The Taylor cone and the emitting jet: a wrong attempt and its repair

The problem

An Au–Si eutectic source for Si ions emits a total current I = 50 μA. What is the half-angle of the liquid near its tip, how wide is the emitter, and what Si⁺ current density passes through it?

Treat the melt as a model liquid with four assumed parameters: surface tension γ = 1 N/m, density ρ = 15000 kg/m³, Si atom fraction x = 0.2, and an evaporation field Eᵥ = 15 V/nm, at which ions leave and which the surface field does not exceed. Results that use these values are the model's.

Let all atoms leave singly charged and in the proportions of the melt, so that Si⁺ carries the current xI. With masses of 197 amu for Au and 28 amu for Si, the mean mass is m = 163 amu. With e the elementary charge, the volume flow to the tip is

Q = mI/(eρ) = 5.64 × 10⁻¹⁵ m³/s.

The liquid is a conducting, incompressible, inviscid continuum in steady, irrotational, axisymmetric flow, without gravity. Its pressure p is zero where it is at rest, and its potential is zero. The vacuum holds no space charge. Units are SI.

Measure r from the apex of the cone and θ from the axis pointing into the vacuum. A cone of half-angle α then has its surface at θ₀ = π − α. Write κ for the sum of the principal curvatures, positive for a convex liquid, and E for the surface field. The normal stresses balance when

p + ½ε₀E² = γκ.   (1)

The wrong attempt

The answer reached in this section is wrong. Try to find the faulty line as you read.

Line 1. A cone has κ = (cot α)/r. At rest p = 0, so (1) becomes

½ε₀E² = γ(cot α)/r.   (2)

Predict: which power of r must the potential contain?

Line 2. The solution φ = A r^ν P_ν(cos θ) of Laplace's equation, with A a constant and P_ν a Legendre function, gives E ∝ r^(ν−1). Equation (2) requires ν = 1/2. The cone is an equipotential if

P_(1/2)(cos(π − α)) = 0,

whose root is α = 49.3°. Since γ has dropped out, this Taylor angle is the same for every metal.

Line 3. The angle contains no current either, so the same cone and the field (2) hold at the current I, right up to the emitting tip.

Line 4. The cone ends where E reaches Eᵥ, at r₀ = 2γ(cot α)/(ε₀Eᵥ²) = 0.864 nm. The emitter has the radius a₀ = r₀ sin α.

Wrong answer: the half-angle is 49.3° up to the tip, the emitter radius is a₀ = 0.655 nm at any current, and the Si⁺ current density is J₀ = xI/(πa₀²) = 7.42 × 10⁸ A/cm².

The symptom

Predict: how fast must the liquid move to feed this emitter, and what does that do to its pressure?

The cone fills the solid angle Ω = 2π(1 − cos α). Radial flow towards the apex has the speed v = Q/(Ωr²), and Bernoulli's law gives

p = −½ρv².   (3)

At r₀ the speed is 3460 m/s, so p = −89.7 GPa. The whole electric stress there is ½ε₀Eᵥ² = 0.996 GPa, and (2) has already spent it on surface tension. The omitted pressure is 90.0 times either term that was kept, so the answer violates (1). This ratio grows as I² and already equals one at 5.27 μA.

The faulty line

Predict: is the fault in the Legendre root or in its use?

It is in its use, in Line 3. Lines 1 and 2 are right for a liquid at rest. The angle contains no current because setting p = 0 excluded the flow at the start. Line 3 carries it over to a liquid in which (3) makes p negative.

The mended derivation

Insert (3) into (1):

½ε₀E² = γκ + ½ρv².   (4)

On the Taylor cone, the flow term divided by the surface tension term is (L/r)³, where

L³ = ρQ²(tan α)/(2γΩ²).   (5)

Here L = 3.87 nm, and L grows as I^(2/3). Treat the distant flank and the jet separately.

The flank, r ≫ L. Put the surface at θ = θ₀ − η(r), with η small, and work to first order. We keep the deformation forced by the flow term, η ∝ r⁻³, and take deformations that solve the linearised equations without that term to be zero. The flow term is itself of first order, so it is evaluated on the undeformed cone. Equation (4) becomes

2δE/E − δκ/κ = (L/r)³.   (6)

Predict: will the local half-angle rise or fall towards the apex?

First find the curvature. The outward displacement is h = rη ∝ r⁻². The first variation of curvature on a cone is

δκ = −[d²h/dr² + (1/r)dh/dr + κ²h] = −(4 + cot²α)η/r,

so δκ/κ = −(4 tan α + cot α)η.

Next find the field. Write

φ = A r^(1/2) f(θ) + B r^(−5/2) g(θ),

with B a small constant, f = P_(1/2)(cos θ) and g = P_(3/2)(cos θ). The second term solves Laplace's equation because ν(ν + 1) is the same for ν = −5/2 and ν = 3/2. Let primes denote derivatives with respect to θ, and evaluate at θ₀, where f = 0. The condition φ = 0 on the displaced surface gives

B r^(−5/2) g = A r^(1/2) f′η.

To first order E = |∂φ/∂θ|/r on that surface, so

δE/E = (g′/g − f″/f′)η.

Legendre's equation gives f″/f′ = cot α. The recurrence g′ sin θ = (3/2)(g cos θ − f) gives g′/g = −(3/2)cot α. Hence δE/E = −(5/2)η cot α, and (6) yields

η = (L/r)³/[4(tan α − cot α)].

The local half-angle β, between the surface tangent and the axis, is α + dh/dr = α − 2η:

β = α − (L/r)³/[2(tan α − cot α)].   (7)

Since α > π/4, the denominator is positive. The half-angle falls towards the apex, by an amount proportional to I²/r³. The Taylor angle returns as I → 0 or r → ∞.

The jet. Equation (7) was derived for r ≫ L, whereas r₀ is smaller than L. For the emitter itself, take as a premise a cylindrical jet of radius a with uniform axial speed. Then κ = 1/a and v = Q/(πa²).

Predict: does the condition E ≤ Eᵥ limit a from above or from below?

On the side of the jet, (4) gives

γ/a + ρQ²/(2π²a⁴) = ½ε₀E² ≤ ½ε₀Eᵥ².   (8)

The left side falls steadily as a grows, so a is at least the radius a₁ at which equality holds. The left side also rises with Q, so a₁ grows with the current, unlike a₀.

The least jet radius a₁ bends from a plateau at 2γ/(ε₀Eᵥ²) = 1.00 nm, set by surface tension, into a rise as I^(1/2), set by the flow. The plot shows it against the current for γ = 1 N/m, ρ = 15000 kg/m³, x = 0.2 and Eᵥ = 15 V/nm, together with these two limits, which each keep one term on the left of (8) and cross at 10 μA. The wrong radius a₀ lies below a₁ throughout, and the gap widens as the current grows.

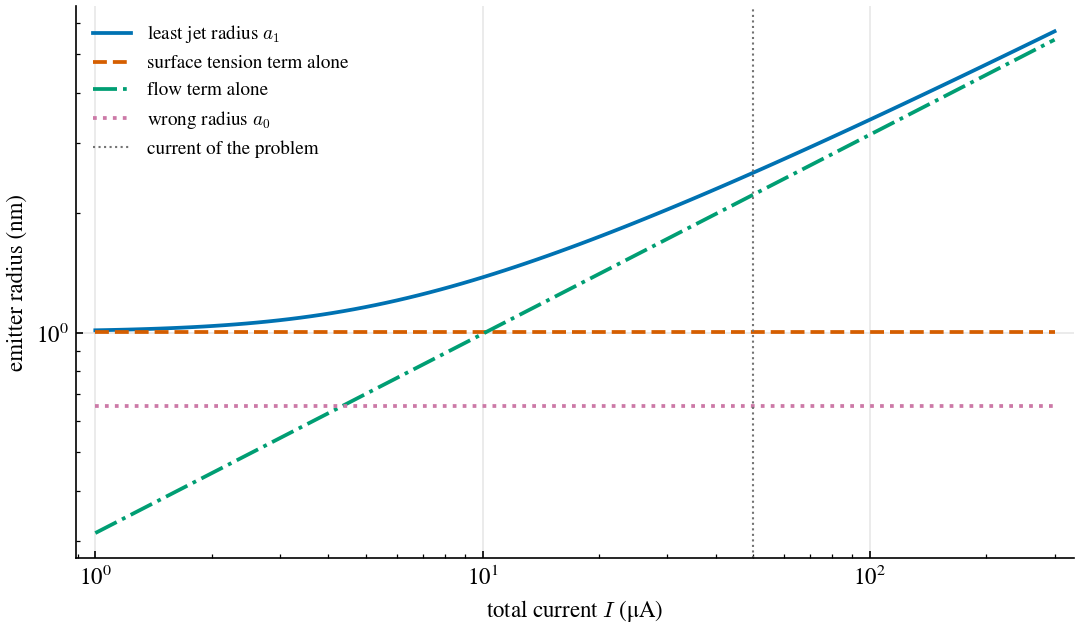

The size of the error

On the flank of the model Au–Si source, at r = 20 nm, the deflection is η = 0.00601 rad. Equation (7) gives β = 48.6°, so the static angle is too large there by 0.69°.

For the jet, (8) gives a₁ = 2.52 nm, against the wrong a₀ = 0.655 nm. At a₁ the liquid moves at 283 m/s, and the flow term takes 60% of the electric stress. The attempt makes the emitter too narrow by a factor of at least 3.85.

The Si⁺ current density in the jet is at most xI/(πa₁²) = 5.01 × 10⁷ A/cm². The wrong value, 7.42 × 10⁸ A/cm², is too large by a factor of at least (a₁/a₀)² = 14.8.